\section{Atomic-number exponent of annular dark-field contrast}

An annular detector that collects elastically scattered electrons beyond an inner angle $\beta$ receives from one atom of atomic number $Z$ a signal proportional to the cross-section $\sigma(Z)$ for scattering into the detector. The local atomic-number exponent is defined by
\begin{equation}
n(Z)=\frac{d\ln\sigma}{d\ln Z}.
\label{eq:def}
\end{equation}
For a screened Coulomb potential at small angles it is
\begin{equation}
n=2-\frac{2}{3}\,\frac{\theta_0^2}{\beta^2+\theta_0^2},\qquad \theta_0\propto Z^{1/3},
\label{eq:claim}
\end{equation}
where $\theta_0$ is the screening angle. The derivation below fixes $\theta_0$, gives the correction for a finite outer angle, and turns the exponent into a contrast between two elements on one sublattice.

\subsection{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, $m$ the electron rest mass and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ the Bohr radius. Angles are in radians in all formulas. The premises are:
\begin{enumerate}
\item The incident beam is a plane wave of kinetic energy $E_k$. Spin is left out, and scattering by one atom is treated in the first Born approximation.
\item Each atom is neutral and spherical. Its potential is a Coulomb potential times an exponential screening factor, whose decay length is assumed equal to the Thomas--Fermi length derived below.
\item Scattering is elastic, atoms are equally illuminated, and their detected intensities add.
\item The detector accepts all azimuths and all scattering angles above $\beta$. Small-angle forms are used after the angular integral has been done.
\end{enumerate}

\subsection{Step 1: the screening length}

In the Thomas--Fermi model of a neutral atom the local Fermi momentum $p_F$ satisfies $p_F^2/2m=e\phi(r)$, where $\phi$ is the electrostatic potential. Filling momentum space up to $p_F$ with two spin states gives the electron number density
\begin{equation}
\rho_e=\frac{p_F^3}{3\pi^2\hbar^3}=\frac{(2me\phi)^{3/2}}{3\pi^2\hbar^3}.
\end{equation}
Write the potential as a screened Coulomb potential,
\begin{equation}
\phi(r)=\frac{Ze}{4\pi\varepsilon_0 r}\,\chi(r),\qquad \chi(0)=1,\quad \chi(\infty)=0 .
\end{equation}
Away from the nucleus, Poisson's equation reads $r^{-1}\,d^2(r\phi)/dr^2=e\rho_e/\varepsilon_0$. Inserting $\phi$ and $\rho_e$, and using the definition of $a_0$, gives
\begin{equation}
\frac{d^2\chi}{dr^2}=\frac{4\pi r}{Z}\,\rho_e
=\frac{4\pi r}{Z}\,\frac{1}{3\pi^2}\left(\frac{2Z\chi}{a_0r}\right)^{3/2}.
\label{eq:tf}
\end{equation}
Now set $r=s\xi$. The left side acquires a factor $s^{-2}$, so that
\begin{equation}
\frac{d^2\chi}{d\xi^2}
=\left[\frac{2^{7/2}}{3\pi}\,Z^{1/2}\left(\frac{s}{a_0}\right)^{3/2}\right]\frac{\chi^{3/2}}{\xi^{1/2}} .
\end{equation}
The bracket equals one if
\begin{equation}
s=b\,a_0Z^{-1/3},\qquad b=\left(\frac{9\pi^2}{128}\right)^{1/3}.
\label{eq:s}
\end{equation}
With this choice neither the equation nor its boundary conditions contain $Z$. All neutral Thomas--Fermi atoms therefore share one function $\chi(\xi)$, and their size scales as $Z^{-1/3}$.

Premise 2 replaces that function by an exponential with the same length, $\chi=e^{-r/R}$ with $R=s$. The potential energy of a beam electron is then
\begin{equation}
V(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}\,e^{-r/R},\qquad R=b\,a_0Z^{-1/3}.
\label{eq:V}
\end{equation}

\subsection{Step 2: the wave equation of the fast electron}

Let $\gamma=1+E_k/(mc^2)$, so that the total energy is $\gamma mc^2$. The relativistic relation for an electron in the potential energy $V$ is
\begin{equation}
(\gamma mc^2-V)^2=p^2c^2+m^2c^4 .
\end{equation}
Keeping terms up to first order in $V$, in line with the Born approximation, gives $p^2=\hbar^2k^2-2\gamma mV$, where
\begin{equation}
\hbar ck=\sqrt{E_k^2+2E_k\,mc^2}.
\label{eq:k}
\end{equation}
Replacing $p$ by $-i\hbar\nabla$ yields
\begin{equation}
(\nabla^2+k^2)\psi=\frac{2\gamma m}{\hbar^2}\,V\psi .
\end{equation}
The outgoing Green function of the left side is $-e^{ik|\mathbf r-\mathbf r'|}/(4\pi|\mathbf r-\mathbf r'|)$. On the right side the first Born approximation replaces $\psi$ by the incident plane wave. Far from the atom the scattered wave is $f\,e^{ikr}/r$, with
\begin{equation}
f=-\frac{\gamma m}{2\pi\hbar^2}\int V(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\label{eq:born}
\end{equation}
Here $\mathbf q$ is the outgoing minus the incident wave vector. Both have length $k$, because the scattering is elastic, and the angle between them is $\theta$; hence $q=2k\sin(\theta/2)$.

\subsection{Step 3: the scattering amplitude}

Averaging over the directions of $\mathbf r$ replaces the exponential in \eqref{eq:born} by $\sin(qr)/(qr)$. With $d^3r\to4\pi r^2dr$ and the potential \eqref{eq:V},
\begin{equation}
f=\frac{2\gamma m}{\hbar^2q}\,\frac{Ze^2}{4\pi\varepsilon_0}\int_0^\infty e^{-r/R}\sin(qr)\,dr .
\end{equation}
The integral is the imaginary part of a geometric exponential integral:
\begin{equation}
\int_0^\infty e^{-r/R}\sin(qr)\,dr=\operatorname{Im}\frac{1}{R^{-1}-iq}=\frac{q}{q^2+R^{-2}} .
\end{equation}
The factor $q$ cancels, and the constants combine into $1/a_0$:
\begin{equation}
f=\frac{2\gamma Z}{a_0\,(q^2+R^{-2})} .
\end{equation}
Define the dimensionless variable $u=q/k=2\sin(\theta/2)$ and the screening angle
\begin{equation}
\theta_0=\frac{1}{kR}=\frac{Z^{1/3}}{k\,b\,a_0}.
\label{eq:theta0}
\end{equation}
Then $q^2+R^{-2}=k^2(u^2+\theta_0^2)$, and the differential cross-section is
\begin{equation}
\frac{d\sigma}{d\Omega}=f^2=\frac{4\gamma^2}{a_0^2k^4}\,\frac{Z^2}{(u^2+\theta_0^2)^2}.
\label{eq:dsig}
\end{equation}
The atomic number enters twice. The nuclear charge supplies $Z^2$. The tighter screening cloud of a heavier atom spreads its scattering over a wider angle $\theta_0$, which reduces the increase wherever $u$ does not greatly exceed $\theta_0$.

\subsection{Step 4: integration over the detector}

Since $u^2=4\sin^2(\theta/2)=2(1-\cos\theta)$, differentiation gives $u\,du=\sin\theta\,d\theta$. The solid-angle element, integrated over azimuth, is therefore
\begin{equation}
d\Omega=2\pi\sin\theta\,d\theta=2\pi u\,du ,
\end{equation}
with no small-angle approximation. For a detector reaching from $u_1$ to $u_2$, the substitution $w=u^2+\theta_0^2$, $dw=2u\,du$, gives
\begin{equation}
\sigma(u_1,u_2)=\frac{4\pi\gamma^2Z^2}{a_0^2k^4}
\left[\frac{1}{u_1^2+\theta_0^2}-\frac{1}{u_2^2+\theta_0^2}\right].
\label{eq:general}
\end{equation}
The small-angle form sets $u_1=\beta$ and lets $u_2\to\infty$, which drops the second term:
\begin{equation}
\sigma=\frac{4\pi\gamma^2}{a_0^2k^4}\,\frac{Z^2}{\beta^2+\theta_0^2}.
\label{eq:sigma}
\end{equation}
Scattering angles end at $\theta=\pi$, where $u=2$. Equation \eqref{eq:general} with $u_1=2\sin(\beta/2)$ and $u_2=2$ thus measures the error of this step within the same potential model.

\subsection{Step 5: the local exponent}

The prefactor of \eqref{eq:sigma} does not depend on $Z$. Taking the logarithm and differentiating at fixed beam energy and inner angle gives
\begin{equation}
n=2-\frac{1}{\beta^2+\theta_0^2}\,\frac{d\theta_0^2}{d\ln Z}.
\end{equation}
Equation \eqref{eq:theta0} makes $\theta_0^2$ proportional to $Z^{2/3}$, so $d\theta_0^2/d\ln Z=\tfrac23\theta_0^2$. This proves
\begin{equation}
n=2-\frac{2}{3}\,\frac{\theta_0^2}{\beta^2+\theta_0^2}
=2-\frac{2}{3}\,\frac{1}{1+(\beta kR)^2}.
\label{eq:n}
\end{equation}
The fraction $\theta_0^2/(\beta^2+\theta_0^2)$ equals one at $\beta=0$ and tends to zero as $\beta/\theta_0\to\infty$. For every finite inner angle,
\begin{equation}
\frac43\le n<2 .
\end{equation}
The lower end belongs to the total elastic cross-section, which varies as $Z^2/\theta_0^2\propto Z^{4/3}$. The upper end is the unscreened Rutherford limit.

Three consequences follow from \eqref{eq:n}.
\begin{itemize}
\item At fixed $Z$ and $\beta>0$, a higher beam energy raises $k$ and therefore raises $n$.
\item At fixed beam energy and $\beta>0$, the exponent falls with $Z$, because
\begin{equation}
\frac{dn}{d\ln Z}=-\frac49\,\frac{\beta^2\theta_0^2}{(\beta^2+\theta_0^2)^2}<0 .
\label{eq:slope}
\end{equation}
\item The exponent passes through $5/3$, midway between its limits, where $\theta_0=\beta$. This happens at
\begin{equation}
Z_*=(\beta\,k\,b\,a_0)^3 .
\label{eq:zstar}
\end{equation}
\end{itemize}

\subsection{A finite outer angle}

The bracket in \eqref{eq:general} equals $(u_2^2-u_1^2)/[(u_1^2+\theta_0^2)(u_2^2+\theta_0^2)]$. Its numerator is independent of $Z$, so each factor of the denominator contributes one term to the logarithmic derivative:
\begin{equation}
n(u_1,u_2)=2-\frac23\left[\frac{\theta_0^2}{u_1^2+\theta_0^2}+\frac{\theta_0^2}{u_2^2+\theta_0^2}\right].
\label{eq:outer}
\end{equation}
An outer edge lowers the exponent, because it cuts off the large angles at which screening matters least. In the limit of a narrow ring, $u_2\to u_1$, the exponent becomes $2-\tfrac43\theta_0^2/(u_1^2+\theta_0^2)$ and can fall to $2/3$. The lower bound $4/3$ therefore requires a detector without an outer cutoff.

\subsection{From the exponent to the contrast of two elements}

Let $A$ be the lighter and $B$ the heavier of two elements, with screening angles $\theta_A$ and $\theta_B$. Equation \eqref{eq:sigma} gives their signal ratio
\begin{equation}
\rho=\frac{\sigma_B}{\sigma_A}=\left(\frac{Z_B}{Z_A}\right)^2\frac{\beta^2+\theta_A^2}{\beta^2+\theta_B^2}.
\label{eq:rho}
\end{equation}
Because $n$ varies between the two elements, the exponent that reproduces $\rho$ is a mean value. Integrating \eqref{eq:def} over $\ln Z$ gives
\begin{equation}
\bar n=\frac{\ln\rho}{\ln(Z_B/Z_A)}
=\frac{1}{\ln(Z_B/Z_A)}\int_{\ln Z_A}^{\ln Z_B}n\,d\ln Z .
\label{eq:nbar}
\end{equation}
For $\beta>0$, equation \eqref{eq:slope} places this mean between the end values, $n(Z_B)<\bar n<n(Z_A)$.

Consider next an atomic column of one sublattice in which a fraction $x$ of the $A$ atoms has been replaced by $B$ atoms. By premise 3 its signal per atom is $(1-x)\sigma_A+x\sigma_B$. Its relative excess over a pure $A$ column with the same number of atoms is
\begin{equation}
C=\frac{(1-x)\sigma_A+x\sigma_B}{\sigma_A}-1=x(\rho-1).
\label{eq:C}
\end{equation}
The composition follows from a measured excess as $x=C/(\rho-1)$. If the exponent is instead set to 2, the same excess is read as
\begin{equation}
x_2=\frac{C}{(Z_B/Z_A)^2-1}=x\,\frac{\rho-1}{(Z_B/Z_A)^2-1}.
\label{eq:x2}
\end{equation}
Since $\theta_B>\theta_A$, equation \eqref{eq:rho} gives $\rho<(Z_B/Z_A)^2$. An exponent of 2 therefore underestimates the fraction of the heavier element.

\subsection{Numerical illustration: bismuth against arsenic in dilute GaAsBi}

Take a group-V column of GaAs in which a fraction $x=$ 0.02 of the arsenic atoms is replaced by bismuth. The beam energy is 200 keV and the inner angle is 30 mrad. Equation \eqref{eq:k} gives $k=$ 2505 nm$^{-1}$. Equations \eqref{eq:V}, \eqref{eq:theta0} and \eqref{eq:n} then give the following model values.

\begin{center}
\begin{tabular}{lcccc}
Element & $Z$ & $R$ (nm) & $\theta_0$ (mrad) & $n$ \\
\hline
As & 33 & 0.0146 & 27.3 & 1.698 \\
Bi & 83 & 0.0107 & 37.2 & 1.596
\end{tabular}
\end{center}

The inner angle lies between the two screening angles. Correspondingly, the midpoint $n=5/3$ falls at $Z_*=$ 43.7 by \eqref{eq:zstar}, between arsenic and bismuth.

Arsenic has a higher local exponent than bismuth at every inner angle $\beta>0$, as the plot of \eqref{eq:n} against $\beta$ at a fixed beam energy of 200 keV shows. Both curves start at 4/3 and rise towards the Rutherford limit of 2, and the gap between them is widest close to the marked inner angle of 30 mrad.

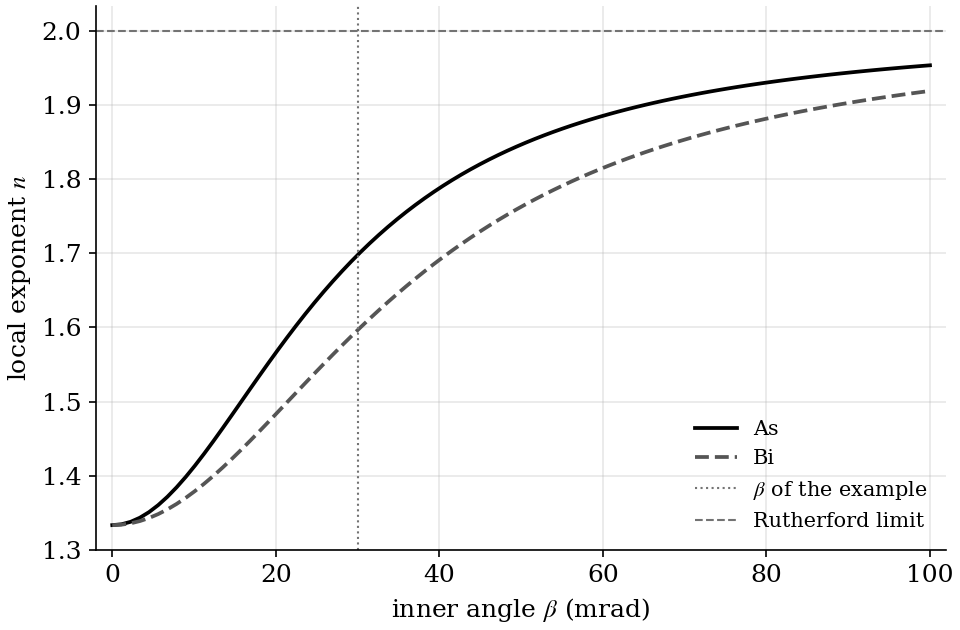

Equation \eqref{eq:rho} gives a signal ratio $\rho=$ 4.57 for one bismuth atom against one arsenic atom, whereas the square of the atomic-number ratio is 6.33. The mean exponent from \eqref{eq:nbar} is $\bar n=$ 1.647. Repeating the calculation with \eqref{eq:general}, $u_1=2\sin(\beta/2)$ and $u_2=2$, lowers $\bar n$ by 1.8 × 10⁻⁴, so the small-angle step changes the mean exponent by less than one thousandth.

The column excess from \eqref{eq:C} is $C=$ 0.0713. Reading that excess with an exponent of 2 returns the bismuth fraction $x_2=$ 0.0134 instead of 0.02. Within this model, the quadratic rule recovers a fraction 0.670 of the bismuth present.